\section*{Statement and conventions}

A uniform, constant field of magnitude $F$ drives electrons. The $x$ axis points along the force on them, $q>0$ is the elementary charge, and $v$ is the $x$ component of a carrier's velocity. Angle brackets denote the mean over carrier histories, and $\operatorname{Var}$ is the variance over repeated runs.

A run follows $N$ independent carriers for a time $T$. Recording starts in the stationary state, where $\langle v\rangle=w$ is the drift velocity. Carrier $i$ moves by $X_i=\int_0^T v_i\,dt$, and the run returns
\begin{equation}
\hat w=\frac{1}{N}\sum_{i=1}^{N}\frac{X_i}{T}.
\label{est}
\end{equation}

The longitudinal diffusion coefficient $D$ is defined by the flux in a uniform density gradient along $x$, long after preparation and at the same field:
\begin{equation}
j=wn-D\,\frac{\partial n}{\partial x}.
\label{fick}
\end{equation}

Claim, for $D>0$ and $T$ much longer than the velocity correlation time:
\begin{equation}
\operatorname{Var}\hat w\simeq\frac{2D}{NT}.
\label{claim}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1 as $T\to\infty$.

\textbf{Common first step.} Stationarity gives $\langle X_i\rangle=wT$, so $\hat w$ is unbiased. The $X_i$ are independent and identically distributed, so their variances add:
\begin{equation}
\operatorname{Var}\hat w=\frac{\operatorname{Var}X(T)}{NT^2}.
\label{common}
\end{equation}
What remains is to express $\operatorname{Var}X(T)$ through the $D$ of \eqref{fick}. Route A follows trajectories. Route B solves a kinetic equation and uses no correlation function.

\section*{Route A: velocity correlations along a trajectory}

Let $\delta v=v-w$ and
\begin{equation}
C(s)=\langle\delta v(t)\,\delta v(t+s)\rangle .
\end{equation}
By stationarity $C$ does not depend on $t$, and $C(-s)=C(s)$. Premise: $\int_0^\infty|C|\,ds$ and $\int_0^\infty s|C|\,ds$ are finite.

\textbf{A1. Variance of the displacement.} Square $X-wT=\int_0^T\delta v\,dt$ and average:
\begin{equation}
\operatorname{Var}X(T)=\int_0^T\!\!\int_0^T C(t-t')\,dt\,dt'
=2\int_0^T(T-s)\,C(s)\,ds .
\label{taylor}
\end{equation}
The last form collects the pairs of times with separation $s$. They form a strip of length $T-s$, once for each order of the two times.

\textbf{A2. Long run.} Insert \eqref{taylor} in \eqref{common}:
\begin{equation}
NT\operatorname{Var}\hat w=2\int_0^T C\,ds-\frac{2}{T}\int_0^T sC\,ds .
\label{a2}
\end{equation}
The second term vanishes as $T\to\infty$, because $\int_0^\infty s|C|\,ds$ is finite. Hence $NT\operatorname{Var}\hat w\to2\int_0^\infty C\,ds$.

\textbf{A3. The same integral in the flux.} At $t=0$ prepare the density $n_0+Gx$, with stationary carrier states independent of position. Density and flux are linear in the initial profile, so a profile that changes sign is admissible as the difference of two positive ones. A carrier found at $x$ at time $t$ started at $x-X(t)$. Therefore
\begin{align}
n(x,t)&=\langle n_0+G\,(x-X)\rangle=n_0+G\,(x-wt),\\
j(x,t)&=\langle v(t)\,[\,n_0+G\,(x-X)\,]\rangle
=(n_0+Gx)\,w-G\langle v(t)X(t)\rangle .
\end{align}
The gradient stays $G$. Subtract $wn$ from $j$:
\begin{equation}
j-wn=-G\left[\langle v(t)X(t)\rangle-w\langle X(t)\rangle\right]
=-G\int_0^t C(s)\,ds .
\end{equation}
Compare with \eqref{fick} as $t\to\infty$:
\begin{equation}
D=\int_0^\infty C(s)\,ds .
\label{gk}
\end{equation}

\textbf{A4. Result.} Equations \eqref{a2} and \eqref{gk} give $NT\operatorname{Var}\hat w\to2D$, which is \eqref{claim}.

\textbf{A5. Meaning of ``much longer''.} Subtract $2D$ from \eqref{a2}:
\begin{equation}
NT\operatorname{Var}\hat w-2D=-\frac{2}{T}\int_0^T sC\,ds-2\int_T^\infty C\,ds .
\end{equation}
In the last integral $1\le s/T$. The two terms together therefore obey
\begin{equation}
\left|\frac{NT\operatorname{Var}\hat w}{2D}-1\right|\le\frac{\tau_c}{T},
\qquad
\tau_c=\frac{1}{D}\int_0^\infty s\,|C(s)|\,ds .
\label{bound}
\end{equation}
The condition on the run is $T\gg\tau_c$.

\section*{Route B: moments of the kinetic equation}

Let $p$ label the carrier state (momentum, and valley if there are several), with velocity $v(p)$. An integral over $p$ includes the sum over discrete labels. The density $f(x,p,t)$ of one carrier obeys
\begin{equation}
\frac{\partial f}{\partial t}+v\,\frac{\partial f}{\partial x}=\mathcal L f .
\label{be}
\end{equation}
The linear operator $\mathcal L$ acts on $p$ alone and holds both the acceleration by the field and the scattering. Premises:
\begin{itemize}
\item Carrier number is conserved: $\int\mathcal L u\,dp=0$ for every admissible $u$.
\item There is one stationary state $\varphi$, with $\mathcal L\varphi=0$ and $\int\varphi\,dp=1$. Then $w=\int v\varphi\,dp$.
\item A function $u$ with $\int u\,dp=0$ decays under $\partial_t u=\mathcal L u$, with $|\int vu\,dp|\le\kappa e^{-\gamma t}$, where $\gamma>0$ and $\kappa$ depends on the initial $u$.
\item The equation $\mathcal L g=-(v-w)\varphi$ has a solution with $\int g\,dp=0$.
\end{itemize}
The last premise is consistent with the first, since $\int(v-w)\varphi\,dp=0$.

\textbf{B1. Moment equations.} Release the carrier at $x=0$ in the stationary state, $f(x,p,0)=\delta(x)\varphi(p)$. Then $\int f\,dx=\varphi$ at all times. Let $M(p,t)=\int xf\,dx$. Multiply \eqref{be} by $x$, or by $x^2$, and integrate by parts in $x$. The second case is also integrated over $p$, which removes $\mathcal L$:
\begin{align}
\frac{\partial M}{\partial t}&=\mathcal L M+v\varphi,\qquad M(p,0)=0,
\label{m1}\\
\frac{d}{dt}\langle X^2\rangle&=2\int vM\,dp .
\label{m2}
\end{align}

\textbf{B2. Solution.} Let $h(p,t)$ obey $\partial_t h=\mathcal L h$ with $h(p,0)=g(p)$. Then
\begin{equation}
M=wt\,\varphi+g-h .
\label{msol}
\end{equation}
Check: the left side of \eqref{m1} is $w\varphi-\mathcal L h$. The right side is $-(v-w)\varphi-\mathcal L h+v\varphi$, which is the same. At $t=0$ the right side of \eqref{msol} is zero.

\textbf{B3. Variance of the displacement.} Insert \eqref{msol} in \eqref{m2}, integrate from 0 to $T$ and subtract $\langle X\rangle^2=w^2T^2$:
\begin{equation}
\operatorname{Var}X(T)=2\left(\int vg\,dp\right)T-2\int_0^T\!dt\int vh\,dp .
\label{bvar}
\end{equation}
Since $\int g\,dp=0$, the decay premise applies to $h$. The last term has magnitude at most $2\kappa/\gamma$ for every $T$.

\textbf{B4. The same function in the flux.} For a uniform gradient $G$ try
\begin{equation}
f=n\varphi-Gg,\qquad n=n_0+G\,(x-wt).
\label{ce}
\end{equation}
The left side of \eqref{be} becomes $G(v-w)\varphi$. The right side is $-G\mathcal L g$, which equals it. The density belonging to \eqref{ce} is $n$, because $\int g\,dp=0$. The flux is
\begin{equation}
j=\int vf\,dp=wn-G\int vg\,dp .
\end{equation}
Adding to \eqref{ce} an initial function of $p$ alone, with zero integral over $p$, leaves the density unchanged and adds a flux that decays. Comparison with \eqref{fick} gives
\begin{equation}
D=\int vg\,dp .
\label{db}
\end{equation}

\textbf{B5. Result.} Equations \eqref{common}, \eqref{bvar} and \eqref{db} give
\begin{equation}
\left|\operatorname{Var}\hat w-\frac{2D}{NT}\right|\le\frac{2\kappa}{\gamma NT^2}.
\end{equation}
Relative to $2D/(NT)$ the bound is $\kappa/(\gamma DT)$, which vanishes as $T\to\infty$. This is \eqref{claim} again.

\section*{A model semiconductor, by both routes}

Take one parabolic band with mass $m$ at lattice temperature $\Theta$. Collisions occur at the constant rate $1/\tau$. Each one redraws the velocity from a Maxwell distribution, whose components have variance $\sigma^2=k_B\Theta/m$. Between collisions $\dot v=a=qF/m$.

\textbf{By route A.} The time since the last collision is exponentially distributed, with mean $\tau$ and variance $\tau^2$. Thus $v$ is a thermal part plus $a$ times that age:
\begin{equation}
w=a\tau,\qquad \operatorname{Var}v=\sigma^2+a^2\tau^2 .
\label{varv}
\end{equation}
Given $v(0)=v_0$, the carrier either reaches time $s$ without a collision or had its last collision at an age $r<s$:
\begin{equation}
\langle v(s)\rangle_{v_0}=e^{-s/\tau}(v_0+as)+\int_0^s ar\,e^{-r/\tau}\,\frac{dr}{\tau}
=w+e^{-s/\tau}(v_0-w).
\end{equation}
Multiply by $v_0-w$ and average over $v_0$. This gives $C(s)=(\sigma^2+w^2)e^{-s/\tau}$, and \eqref{gk} yields
\begin{equation}
D=\tau\,(\sigma^2+w^2).
\label{dmodel}
\end{equation}
Equation \eqref{bound} gives $\tau_c=\tau$.

\textbf{By route B.} With the Maxwell density $\mathcal M(v)$,
\begin{equation}
\mathcal L u=-a\,\frac{\partial u}{\partial v}+\frac{1}{\tau}\left(\mathcal M\int u\,dv'-u\right).
\end{equation}
Multiply $\mathcal L\varphi=0$ by $v$ and by $v^2$ and integrate. The results are $w=a\tau$ and $\langle v^2\rangle=\sigma^2+2a^2\tau^2$, in agreement with \eqref{varv}. Multiply $\mathcal L g=-(v-w)\varphi$ by $v$ and integrate. The acceleration term gives $a\int g\,dv=0$, so $-D/\tau=-\operatorname{Var}v$, which is \eqref{dmodel}.

The same multiplication applied to $\partial_t h=\mathcal L h$ gives $\int vh\,dv=De^{-t/\tau}$. Equation \eqref{bvar} then supplies the variance for any $T$:
\begin{equation}
\operatorname{Var}\hat w=\frac{2D}{NT}\left[1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right)\right].
\label{finite}
\end{equation}
Integral \eqref{taylor} with the exponential $C$ gives the same expression.

\textbf{Which $D$.} Across the field there is no acceleration, so the transverse coefficient is $\tau\sigma^2$. Used in place of $D$, it would understate the variance by the factor $1+w^2/\sigma^2$.

\textbf{Mobility.} The mobility is $\mu=w/F=q\tau/m$, and the run estimates it by $\hat\mu=\hat w/F$. Its relative variance follows from \eqref{claim} and \eqref{dmodel}:
\begin{equation}
\frac{\operatorname{Var}\hat\mu}{\mu^2}\simeq\frac{2D}{NTw^2}
=\frac{2k_B\Theta}{N\,qFwT}+\frac{2\tau}{NT}.
\label{rel}
\end{equation}
The product $qFwT$ is the mean work done by the field on one carrier during the run. As $F\to0$ the first term grows as $1/F^2$. At fixed $N$ and $T$, the relative standard error of a low-field mobility therefore grows as $1/F$.

\textbf{Numbers.} The model has $\Theta=$ 300 K, an assumed mass of 0.3 free-electron masses and an assumed collision time of 0.2 ps. Its mobility is 1170 cm$^2$/(V\,s). The run has $N=$ 1000 carriers and $T=$ 100 ps. The standard errors below are the square root of \eqref{claim}.

\begin{center}
\begin{tabular}{ccccc}
$F$ (V/cm) & $w$ (km/s) & $D$ (cm$^2$/s) & error of $\hat w$ (km/s) & relative error (\%)\\
\hline
100 & 1.17 & 30.3 & 0.246 & 21.0\\
1000 & 11.7 & 30.6 & 0.247 & 2.11\\
5000 & 58.6 & 37.2 & 0.273 & 0.465
\end{tabular}
\end{center}

The bracket in \eqref{finite} lowers each variance by 0.20\%. For a relative standard error of 1\% at 100 V/cm, \eqref{rel} requires $NT=$ 44.1 $\mu$s of total carrier time. In this leading-order formula, $N$ and $T$ enter through their product.

\textbf{Value of the time average.} The mean of the $N$ velocities at one instant has variance $\operatorname{Var}v/N$. In the model, $D=\tau\operatorname{Var}v$, so \eqref{claim} is smaller by the factor $2\tau/T$. Each trajectory counts as $T/(2\tau)=$ 250 independent velocity samples.

The passage from the full variance \eqref{finite} to the long-run law \eqref{claim} is plotted as the standard error of $\hat w$ against $T$, for the model at $F=$ 1000 V/cm with $N=$ 1000 and $\tau=$ 0.2 ps. For short runs the full result stays near the error of a mean taken at one instant, and for long runs it joins the $1/\sqrt{T}$ line. The two limits cross at $T=2\tau$, where the full result lies below both.

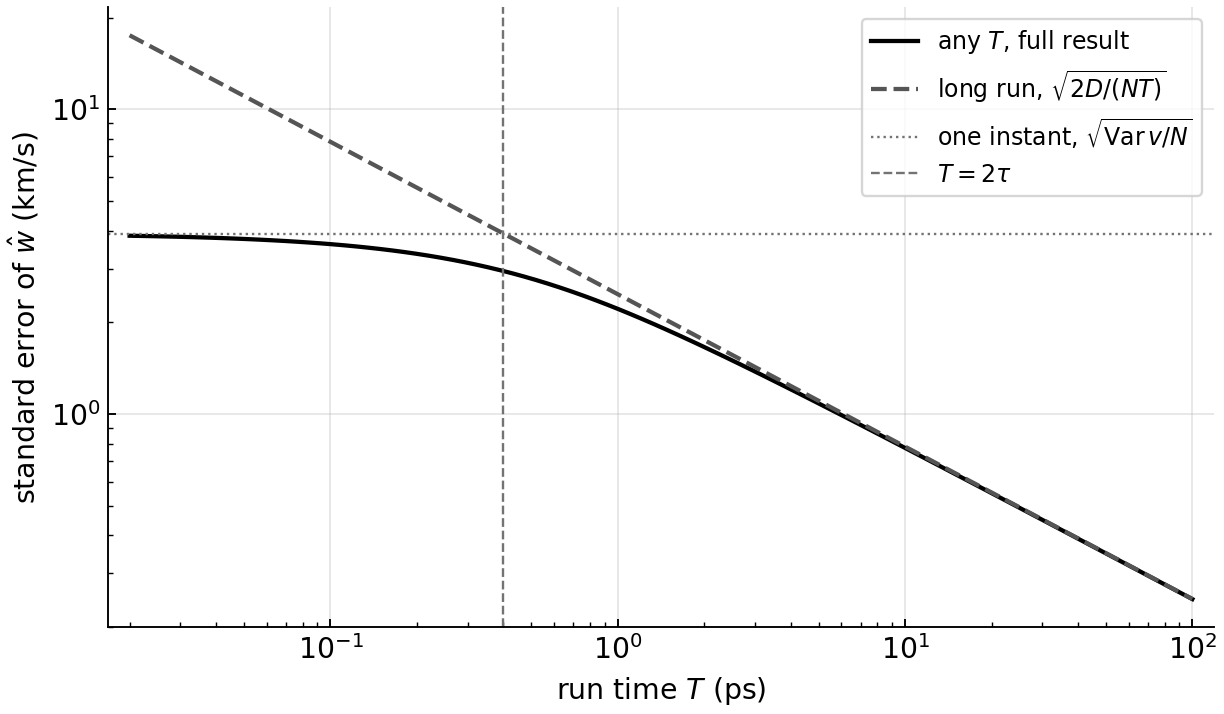

\textbf{Error bar from the run itself.} For $N\ge2$ form
\begin{equation}
S^2=\frac{1}{N-1}\sum_{i=1}^{N}(X_i-\hat wT)^2,\qquad \langle S^2\rangle=\operatorname{Var}X(T).
\end{equation}
By \eqref{common}, $S^2/(NT^2)$ is an unbiased estimate of $\operatorname{Var}\hat w$ at any $T$. The mean of $\tfrac{1}{2}S^2/T$ tends to $D$ as $T\to\infty$.

\section*{What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The carriers are independent and statistically identical. This makes the variances add in \eqref{common}.
\item The field and the scattering are uniform in space and constant in time.
\item Recording starts in the stationary state, and $X(T)$ has a finite variance.
\item $D$ is the coefficient for a gradient along the field, at the field of the run, and $D>0$.
\end{itemize}
Neither route uses detailed balance, a small field or an Einstein relation.

\textbf{Route A alone.}
\begin{itemize}
\item The velocity is a stationary random process, with finite $\int_0^\infty|C|\,ds$ and $\int_0^\infty s|C|\,ds$.
\item No equation of motion for the distribution is needed. The velocity may depend on its past through variables that are not recorded.
\end{itemize}

\textbf{Route B alone.}
\begin{itemize}
\item The state $p$ is complete: its present value fixes the law of its future, so that \eqref{be} is closed and linear.
\item The stationary state is unique, disturbances of zero total number decay as stated, and the equation for $g$ is solvable.
\item The densities fall off fast enough for the boundary terms in the integrations by parts to vanish.
\end{itemize}

When both sets of premises hold, \eqref{gk} and \eqref{db} are the same number, since each equals the coefficient in \eqref{fick}. Route A obtains it from a time integral over trajectories, route B from one stationary linear equation.